Dear colleague,

The line on your deposition diagram that separates SiC from SiC plus free carbon moves when the free energies behind it are wrong. The following problem fixes how far it moves and in which direction, first along the composition axis and then along the temperature axis.

\section*{Problem}

Solid SiC is in contact with a gas of $\mathrm{CH_4}$ and $\mathrm{H_2}$. At the surface the mole fraction of methane is $x_0=0.1\,\%$, the rest is hydrogen, and the total pressure is $P=50$~kPa. The standard pressure is $p^\circ=100$~kPa. Free carbon forms by
\begin{equation}
\mathrm{CH_4(g)} \rightleftharpoons \mathrm{C(s)} + 2\,\mathrm{H_2(g)} .
\label{reaction}
\end{equation}
The thermochemical values belong to a model of this system:
\begin{itemize}
\item The correct standard reaction enthalpy is assumed to be $\Delta H=90$~kJ/mol and the correct standard reaction entropy $\Delta S=110$~J/(mol\,K), both independent of temperature.
\item The diagram was calculated with a standard reaction free energy that is too high by an assumed error $e=5$~kJ/mol.
\end{itemize}
All molar quantities refer to one mole of reaction (\ref{reaction}) as written. An error is the calculated value minus the correct one, and a shift is the calculated boundary minus the correct one.

\begin{enumerate}
\item[(a)] At which temperature $T_0$ does the correct boundary lie for this gas?
\item[(b)] At $T_0$, by how much is the calculated boundary shifted in the logarithm of the reaction quotient, and at which methane fraction does it lie?
\item[(c)] At fixed gas composition and pressure, by how much is the boundary shifted in temperature if $e$ is an error of the enthalpy? What changes if an error of the entropy produces the same $e$ at $T_0$?
\item[(d)] Suppose that the carbon which forms has a molar free energy higher by an assumed $g=3$~kJ/mol, independent of temperature, than the carbon in the data, and that the latter form does not nucleate. How far is the calculated boundary from the one for this deposit, with $e$ taken as an enthalpy error?
\item[(e)] Suppose that you have the calculated diagram and know of its error no more than $|e|\le u$, with an assumed bound $u=8$~kJ/mol. Which methane fraction at $T_0$, and which temperature at $x_0$, keep the surface free of carbon for every error within the bound?
\end{enumerate}

\section*{Solution}

\subsection*{The condition for the boundary}

The gas is treated as ideal, the solids as pure, and the pressure dependence of their free energies is left out of the model. Methane and hydrogen are the two gases counted in the total pressure. With the reaction quotient
\begin{equation}
Q=\frac{(p_{\mathrm{H_2}}/p^\circ)^2}{p_{\mathrm{CH_4}}/p^\circ}
=\frac{(1-x)^2}{x}\,\frac{P}{p^\circ},
\label{quotient}
\end{equation}
equilibrium of reaction (\ref{reaction}) gives the carbon activity that the gas imposes on the surface:
\begin{equation}
a_{\mathrm C}=\frac{K}{Q},\qquad K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),\qquad \Delta G^\circ=\Delta H-T\Delta S .
\label{activity}
\end{equation}
Free carbon has unit activity. It can form when $a_{\mathrm C}>1$, and the boundary is $a_{\mathrm C}=1$, or
\begin{equation}
\Delta G^\circ(T)+RT\ln Q=0 .
\label{boundary}
\end{equation}

SiC has a second limit, towards free silicon. With $\Delta G_{\mathrm f}$ the free energy of forming SiC from silicon and carbon, equilibrium with SiC requires $a_{\mathrm{Si}}a_{\mathrm C}=\exp(\Delta G_{\mathrm f}/RT)$. Free silicon therefore appears when $a_{\mathrm C}$ falls to $\exp(\Delta G_{\mathrm f}/RT)$. The model takes $\Delta G_{\mathrm f}$ to be negative enough that this value lies below every carbon activity met here.

The free energy of SiC is absent from (\ref{boundary}). The compound stands on both sides of the boundary in the same amount, so an error in its formation energy does not move this line when the gas is described by methane and hydrogen. If the data take carbon and hydrogen as the reference states of the elements, their formation free energies are zero by convention. Then $e$ is minus the error in the formation free energy of methane: a positive $e$ means that methane was entered as too stable.

\subsection*{(a) The correct boundary}

Equation (\ref{quotient}) gives $Q_0=499$ for your gas, so that $R\ln Q_0=51.7$~J/(mol\,K). Solving (\ref{boundary}) for the temperature yields
\begin{equation}
T_0=\frac{\Delta H}{\Delta S-R\ln Q_0}
=\frac{90\ \mathrm{kJ/mol}}{58.3\ \mathrm{J/(mol\,K)}}
=1543\ \mathrm{K}.
\label{tzero}
\end{equation}

To see which side carries the carbon, differentiate (\ref{activity}) at fixed $Q$:
\begin{equation}
\left(\frac{\partial\ln a_{\mathrm C}}{\partial T}\right)_{Q}=\frac{\Delta H}{RT^2}.
\label{slope}
\end{equation}
Here $\Delta H$ is positive. The carbon activity rises on heating, and free carbon forms above $T_0$.

\subsection*{(b) Shift at fixed temperature}

The calculation replaces $\Delta G^\circ$ by $\Delta G^\circ+e$. At the same temperature its boundary lies at
\begin{equation}
\ln Q_{\mathrm c}=-\frac{\Delta G^\circ+e}{RT},
\end{equation}
and subtraction of the correct value $\ln Q_0=-\Delta G^\circ/RT$ leaves
\begin{equation}
\boxed{\ \ln Q_{\mathrm c}-\ln Q_0=-\frac{e}{RT}\ }
\label{logshift}
\end{equation}
No expansion was made, so this holds for an error of any size. At $T_0$, where $RT_0=12.8$~kJ/mol,
\begin{equation}
-\frac{e}{RT_0}=-\frac{5\ \mathrm{kJ/mol}}{12.8\ \mathrm{kJ/mol}}=-0.390,
\end{equation}
and the quotient at the boundary drops from $499$ to $Q_{\mathrm c}=338$.

To turn this into a methane fraction, set $q=Qp^\circ/P$. Equation (\ref{quotient}) becomes $x^2-(2+q)x+1=0$. The product of its roots is 1, so the root below 1 is the reciprocal of the larger one:
\begin{equation}
x=\frac{2}{2+q+\sqrt{q^2+4q}} .
\label{fraction}
\end{equation}
With $Q_{\mathrm c}$ this gives $x_{\mathrm c}=0.148\,\%$, which is $1.48$ times the correct $x_0=0.1\,\%$.

The direction follows from the logarithmic derivative of (\ref{quotient}) at fixed pressure,
\begin{equation}
\frac{d\ln Q}{d\ln x}=-\frac{1+x}{1-x},
\label{sensitivity}
\end{equation}
which is negative for $0<x<1$. A lower quotient means more methane. Between $x_0$ and $x_{\mathrm c}$ your diagram therefore promises SiC alone, while in the model free carbon is stable there.

\subsection*{(c) Shift at fixed gas composition}

Now $x$ and $P$ are fixed, and with them $Q$. The calculated boundary temperature $T_{\mathrm c}$ satisfies
\begin{equation}
\Delta G^\circ(T_{\mathrm c})+e+RT_{\mathrm c}\ln Q_0=0 .
\label{wrongboundary}
\end{equation}
For a small error, expand about $T_0$. The zeroth-order terms cancel by (\ref{boundary}). The slope of the remaining function needs $d\Delta G^\circ/dT=-\Delta S$ and the boundary value $R\ln Q_0=-\Delta G^\circ(T_0)/T_0$:
\begin{equation}
\left.\frac{d}{dT}\bigl(\Delta G^\circ+RT\ln Q_0\bigr)\right|_{T_0}
=-\Delta S-\frac{\Delta G^\circ(T_0)}{T_0}=-\frac{\Delta H}{T_0}.
\label{gibbshelmholtz}
\end{equation}
To first order, $e-(\Delta H/T_0)(T_{\mathrm c}-T_0)=0$, or
\begin{equation}
\boxed{\ T_{\mathrm c}-T_0=\frac{T_0\,e}{\Delta H}\ }
\label{tempshift}
\end{equation}
This step also holds when $\Delta H$ and $\Delta S$ depend on temperature, because the relation $d\Delta G^\circ/dT=-\Delta S$ remains. One then inserts $\Delta H$ at the boundary temperature $T_0$, which must not be zero.

The two shifts have opposite signs here, and (\ref{slope}) shows why. The boundary quotient equals $K$, so $\ln Q$ climbs along the line with slope $\Delta H/RT^2$. The error lowers the line by $e/RT_0$. To regain the old quotient you must go up in temperature by $(e/RT_0)/(\Delta H/RT_0^2)=T_0e/\Delta H$.

For constant $\Delta H$ and $\Delta S$ the shift can be found without expansion. Let the calculated enthalpy be $\Delta H+h$ and the calculated entropy $\Delta S+s$, so that $e(T)=h-Ts$. Then
\begin{equation}
T_{\mathrm c}-T_0=\frac{\Delta H+h}{\Delta S+s-R\ln Q_0}-\frac{\Delta H}{\Delta S-R\ln Q_0}
=\frac{T_0\,e(T_0)}{\Delta H+T_0s}.
\label{exactshift}
\end{equation}

\emph{Enthalpy error.} Here $s=0$ and $h=e$, and (\ref{exactshift}) reduces to (\ref{tempshift}) for an error of any size that leaves $T_{\mathrm c}$ positive:
\begin{equation}
T_{\mathrm c}-T_0=\frac{1543\ \mathrm{K}\times 5\ \mathrm{kJ/mol}}{90\ \mathrm{kJ/mol}}=85.7\ \mathrm{K},
\qquad T_{\mathrm c}=1628\ \mathrm{K}.
\end{equation}

\emph{Entropy error.} Here $h=0$, and the same $e$ at $T_0$ requires $s=-e/T_0$. Equation (\ref{exactshift}) gives
\begin{equation}
T_{\mathrm c}-T_0=\frac{T_0\,e}{\Delta H-e}
=\frac{1543\ \mathrm{K}\times 5\ \mathrm{kJ/mol}}{85\ \mathrm{kJ/mol}}
=90.7\ \mathrm{K}.
\end{equation}
The two results share the first-order term (\ref{tempshift}). They part at second order because an entropy error grows with temperature between $T_0$ and $T_{\mathrm c}$, while an enthalpy error stays constant.

In both cases the calculated line is too hot. At your gas composition, carbon is stable in the model from $T_0$ upwards, although the diagram shows SiC alone up to $T_{\mathrm c}$.

One point of bookkeeping matters when you compare diagrams. If reaction (\ref{reaction}) is multiplied by a factor $\nu$, then $e$, $\Delta H$ and $\ln Q$ are all multiplied by $\nu$. The shift in $\ln Q$ is multiplied too, and changes sign if the reaction is reversed. The temperature shift contains the ratio $e/\Delta H$ and stays the same. A shift in $\ln Q$ thus has a meaning once its reaction is written down, and a shift in temperature needs no such label.

\subsection*{(d) A deposit with a higher free energy}

Forming this deposit costs $\Delta G^\circ+g$ per mole of reaction. Its boundary, with $g$ independent of temperature, lies at
\begin{equation}
T_{\mathrm d}=\frac{\Delta H+g}{\Delta S-R\ln Q_0}=T_0\left(1+\frac{g}{\Delta H}\right)=1594\ \mathrm{K}.
\end{equation}
The calculation used $\Delta G^\circ+e$. Measured against the deposit that forms, its error is $e-g$, and
\begin{equation}
T_{\mathrm c}-T_{\mathrm d}=\frac{T_0\,(e-g)}{\Delta H}
=\frac{1543\ \mathrm{K}\times 2\ \mathrm{kJ/mol}}{90\ \mathrm{kJ/mol}}
=34.3\ \mathrm{K}.
\end{equation}
The neglected free energy of the deposit cancels part of the error in the data. If carbon appears as soon as this deposit is stable, a comparison of the diagram with the observed onset tests the difference $e-g$. It does not test $e$ by itself, and $e=g$ would give full agreement with both quantities different from zero.

\subsection*{(e) Working with a bound on the error}

You now hold the calculated constant $K_{\mathrm c}=K\exp(-e/RT)$ and the bound $u$. The correct constant obeys
\begin{equation}
K=K_{\mathrm c}\exp\!\left(\frac{e}{RT}\right)\le K_{\mathrm c}\exp\!\left(\frac{u}{RT}\right).
\end{equation}
Carbon does not form if $Q\ge K$. This is secured for every allowed error by
\begin{equation}
Q\ge Q_{\mathrm s}=K_{\mathrm c}\exp\!\left(\frac{u}{RT}\right).
\label{safe}
\end{equation}
At $T_0$ the calculated constant is $K_{\mathrm c}=Q_{\mathrm c}=338$, and $u/RT_0=0.624$. Hence $Q_{\mathrm s}=631$, and (\ref{fraction}) gives
\begin{equation}
x\le x_{\mathrm s}=0.0792\,\% .
\end{equation}

Since the model reveals its error, the margin can be checked. At $x_{\mathrm s}$ the correct carbon activity is
\begin{equation}
a_{\mathrm C}=\frac{K}{Q_{\mathrm s}}=\exp\!\left(-\frac{u-e}{RT_0}\right)=0.791,
\end{equation}
which is below 1. Had the error reached its bound, $e=u$, the activity would be 1 and the margin would be used up.

The safe temperature at $x_0$ follows in the same way if the bound applies to the enthalpy and the entropy is correct. The calculated enthalpy is $\Delta H_{\mathrm c}=\Delta H+e=95$~kJ/mol, and the correct one cannot be below $\Delta H_{\mathrm c}-u$. The lowest possible boundary temperature is then
\begin{equation}
T_{\mathrm s}=\frac{\Delta H_{\mathrm c}-u}{\Delta S-R\ln Q_0}
=T_{\mathrm c}\left(1-\frac{u}{\Delta H_{\mathrm c}}\right)=1491\ \mathrm{K}.
\end{equation}
Because $\Delta H_{\mathrm c}-u$ is positive, every enthalpy within the bound places carbon on the hot side of its boundary. At or below $T_{\mathrm s}$ the surface stays free of carbon at your original gas composition. This temperature lies below the correct boundary $T_0$, as it must for an error within the bound.

For your diagram, then, draw the calculated line together with two companions, displaced at each temperature by $+u/RT$ and $-u/RT$ in $\ln Q$. The companion at higher $\ln Q$ is the limit (\ref{safe}): on it and on its methane-poor side, SiC is free of carbon for every error within the bound. Beyond the companion at lower $\ln Q$, on the methane-rich side, free carbon is stable for every such error. In the strip between them, the bound does not decide whether carbon is stable.

This construction of the calculated line and its two companions is plotted for the model, with $e=5$~kJ/mol taken as an enthalpy error and $u=8$~kJ/mol; methane-poor gas lies at the top. The correct line runs inside the strip, above the calculated one. The horizontal line of your gas, at $x_0=0.1\,\%$ and $P=50$~kPa, meets the upper companion at $T_{\mathrm s}=1491$~K, the correct line at $T_0=1543$~K and the calculated line at $T_{\mathrm c}=1628$~K.

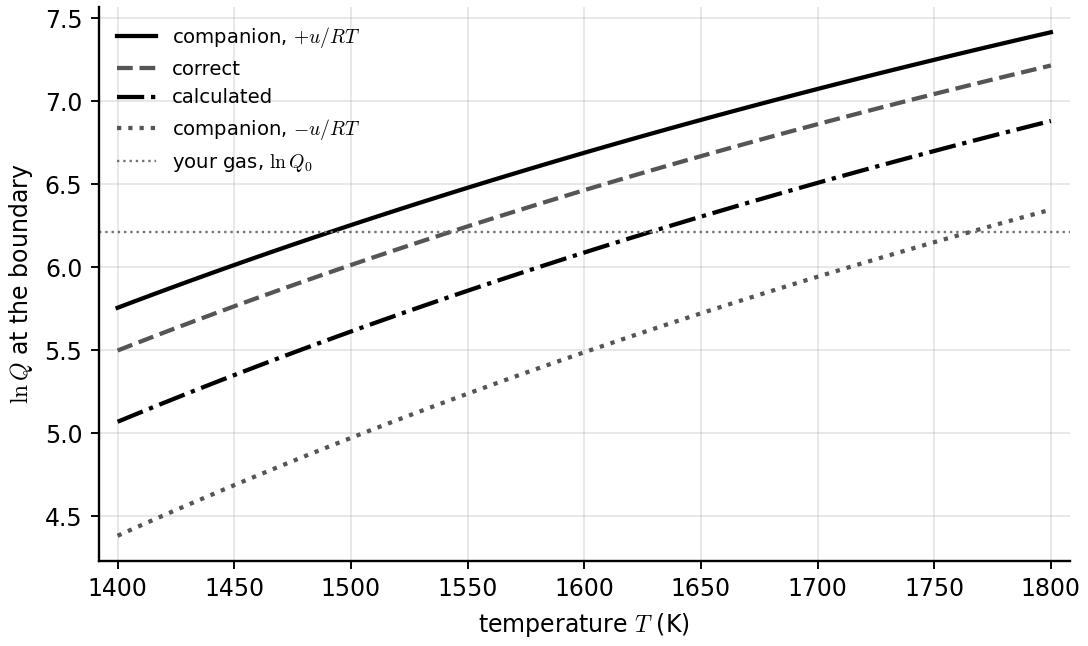

